\section{Sub-Nernstian response when the titrant changes the ionic strength}

A hydroxylated oxide acquires a charge $\sigma$ per area by exchanging protons with a solution, so its surface potential $\psi_0$, measured from the bulk liquid, depends on pH. With $e$ the elementary charge and $S=(kT/e)\ln 10$ the Nernst slope, the response $d\psi_0/d\mathrm{pH}$ at constant ionic strength is
\begin{equation}
s_0=-\frac{S}{1+r},\qquad r=\frac{SC}{eB}=\frac{kT\,C\ln 10}{e^2B},
\label{eq:s0}
\end{equation}
where $B$ is the intrinsic proton buffer capacity and $C$ the differential capacitance of the double layer. Adding acid or base to a dilute salt solution changes the ionic strength as well as the pH. We derive the resulting correction.

\subsection*{Surface and double layer}

Take a planar surface in equilibrium with an ideal solution. It carries $N_s$ independent sites per area, which bind protons and no other ion. The steps $\mathrm{MOH_2^+}\to\mathrm{MOH}\to\mathrm{MO^-}$ have acid constants $K_a$ and $K_b$. The Boltzmann distribution of protons gives the surface value $\mathrm{pH}_s=\mathrm{pH}+\psi_0/S$, and mass action gives
\begin{equation}
\sigma=\frac{eN_s\,\delta\sinh u}{1+\delta\cosh u},\qquad
u=(\mathrm{pH}_0-\mathrm{pH}_s)\ln 10,
\label{eq:sites}
\end{equation}
with $\delta=2\sqrt{K_b/K_a}$ and the point of zero charge $\mathrm{pH}_0=(\mathrm{p}K_a+\mathrm{p}K_b)/2$. The buffer capacity is
\begin{equation}
B=-\frac1e\frac{d\sigma}{d\mathrm{pH}_s}
=N_s\ln 10\,\frac{\delta(\cosh u+\delta)}{(1+\delta\cosh u)^2}>0 .
\end{equation}

Let the electrolyte carry the whole countercharge, in a Gouy--Chapman layer of permittivity $\varepsilon$ behind a charge-free Stern layer of constant capacitance $C_S$. All ions are monovalent, and $n$ is the bulk number density of cations, equal to that of anions; it measures the ionic strength. The Grahame relation reads $\sigma=Q\sinh(y/2)$, where $Q=\sqrt{8\varepsilon kTn}$ and $y$ is the potential drop across the diffuse layer in units of $kT/e$. Hence
\begin{equation}
\psi_0=\frac{\sigma}{C_S}+\frac{2kT}{e}\,\operatorname{arsinh}\frac{\sigma}{Q}.
\label{eq:layer}
\end{equation}

\subsection*{Where the assumption enters}

The differentials of Eqs.~\eqref{eq:sites} and \eqref{eq:layer} are
\begin{align}
d\sigma&=-eB\left(d\mathrm{pH}+\frac{d\psi_0}{S}\right),\label{eq:dsites}\\
d\psi_0&=\frac{d\sigma}{C}-\frac{kT}{e}\,t\;d\ln n,\label{eq:dlayer}
\end{align}
where
\begin{equation}
\frac1C=\frac1{C_S}+\frac{2kT}{eQ\cosh(y/2)},\qquad t=\tanh\frac y2 .
\end{equation}
Eliminating $d\sigma$ gives
\begin{equation}
d\psi_0=-\frac{S}{1+r}\,d\mathrm{pH}-\frac{kT}{e}\,\frac{r\,t}{1+r}\,d\ln n .
\label{eq:total}
\end{equation}
Setting $d\ln n=0$ yields Eq.~\eqref{eq:s0}; this is where the assumption enters. The discarded term describes screening. At fixed charge, additional ions lower $|\psi_0|$ according to Eq.~\eqref{eq:dlayer}. The sites respond by charging further, and the fraction $r/(1+r)$ of the potential change remains.

\subsection*{The correction}

Let the solution contain NaCl at number density $c$, and set its pH by adding either HCl or NaOH, without dilution or buffer. Write $h$ and $w$ for the bulk densities of $\mathrm{H^+}$ and $\mathrm{OH^-}$, whose product is fixed by the ion product $K_w$ of water. In acid the cations total $n=c+h$; in base the anions total $n=c+w$. Since $h\propto10^{-\mathrm{pH}}$ and $w\propto10^{\mathrm{pH}}$,
\begin{equation}
f\equiv-\frac{1}{\ln 10}\frac{d\ln n}{d\mathrm{pH}}=\pm\frac{\eta}{1+\eta},
\qquad \eta=\frac{\max(h,w)}{c},
\end{equation}
with the upper sign in acid and the lower in base. Along this titration Eq.~\eqref{eq:total} gives the slope
\begin{equation}
s=\frac{d\psi_0}{d\mathrm{pH}}=-S\,\frac{1-rft}{1+r}=s_0\,(1-rft).
\label{eq:s}
\end{equation}
Here $r$ and $t$ belong to the actual state of the system, so $s_0$ is the slope of a titration through the same state at constant $n$. For $\eta\ll1$ the first correction is
\begin{equation}
s-s_0\simeq\pm S\,\frac{r\,t}{1+r}\,\eta ,
\label{eq:first}
\end{equation}
and division by $1+\eta$ restores the full difference.

The sign of $t$ is that of $\mathrm{pH}_0-\mathrm{pH}$. Thus $ft$ is positive unless the pH lies between $\mathrm{pH}_0$ and neutrality, and for $0<rft<1$ the correction weakens the response. The Nernst bound survives for either sign: $|f|<1$ and $|t|<1$ imply $|1-rft|<1+r$, so $|s|<S$. The shortfall from the Nernst slope is
\begin{equation}
S+s=S\,\frac{r}{1+r}\,(1+ft).
\end{equation}
The relative correction to the slope, $rft$, vanishes for a strong surface buffer ($r\to0$), but the relative correction to the shortfall, $ft$, contains no factor $r$. If a slope $s$ is interpreted with Eq.~\eqref{eq:s0} and the correct $C$, the apparent buffer capacity is
\begin{equation}
B_{\mathrm{app}}=B\,\frac{1-rft}{1+ft}.
\label{eq:Bapp}
\end{equation}

\subsection*{Size for a model hafnia gate}

Consider an $\mathrm{HfO_2}$ gate in 1 mM NaCl at 300 K, where $S$ is 59.5 mV per pH unit. We assume the model parameters $N_s=$ 5 nm$^{-2}$, $\mathrm{p}K_a=$ 5, $\mathrm{p}K_b=$ 9, $C_S=$ 0.2 F/m$^2$, $\varepsilon/\varepsilon_0=$ 80 and $\mathrm{p}K_w=$ 14; the results are those of this model. Solving Eqs.~\eqref{eq:sites} and \eqref{eq:layer} with $n=c(1+\eta)$ gives the following values, with slopes in mV per pH unit.

\begin{center}
\begin{tabular}{ccccccc}
\hline
pH & $r$ & $t$ & $f$ & $-s_0$ & $-s$ & $rft$ (\%)\\
\hline
5 & 0.132 & 0.884 & 0.0099 & 52.58 & 52.52 & 0.12\\
4 & 0.146 & 0.954 & 0.0909 & 51.95 & 51.29 & 1.3\\
3 & 0.138 & 0.968 & 0.5000 & 52.32 & 48.83 & 6.7\\
\hline
\end{tabular}
\end{center}

Because $\mathrm{pH}_0=\mathrm{p}K_w/2$ in this model, the replacement $\mathrm{pH}\to\mathrm{p}K_w-\mathrm{pH}$ reverses both $f$ and $t$ and leaves the slopes unchanged.

At pH 4, Eq.~\eqref{eq:first} gives a correction of 0.72 mV per pH unit, against the full value of 0.66. At pH 3 the added acid is as concentrated as the salt, and Eq.~\eqref{eq:s} gives 3.5 mV per pH unit. The slope there changes by less than a tenth, yet the shortfall from the Nernst value grows by 48\%, and by Eq.~\eqref{eq:Bapp} the assumption of constant ionic strength returns 63\% of the model's true buffer capacity.

The plot below shows $-s$ and $-s_0$ against pH on the acid side for the model gate in 1 mM NaCl at 300 K; the basic side is its mirror image. The two slopes nearly coincide between pH 5 and neutrality, and they separate as the added acid becomes comparable to the salt. Both stay below $S$, but the gap between $-s$ and the Nernst line is larger than that for $-s_0$ by the factor $1+ft$, which comes close to 2 when the acid is in large excess.

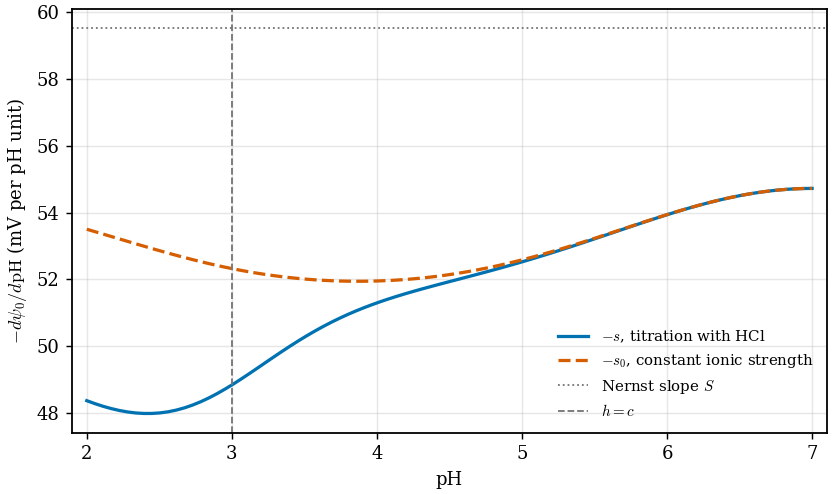

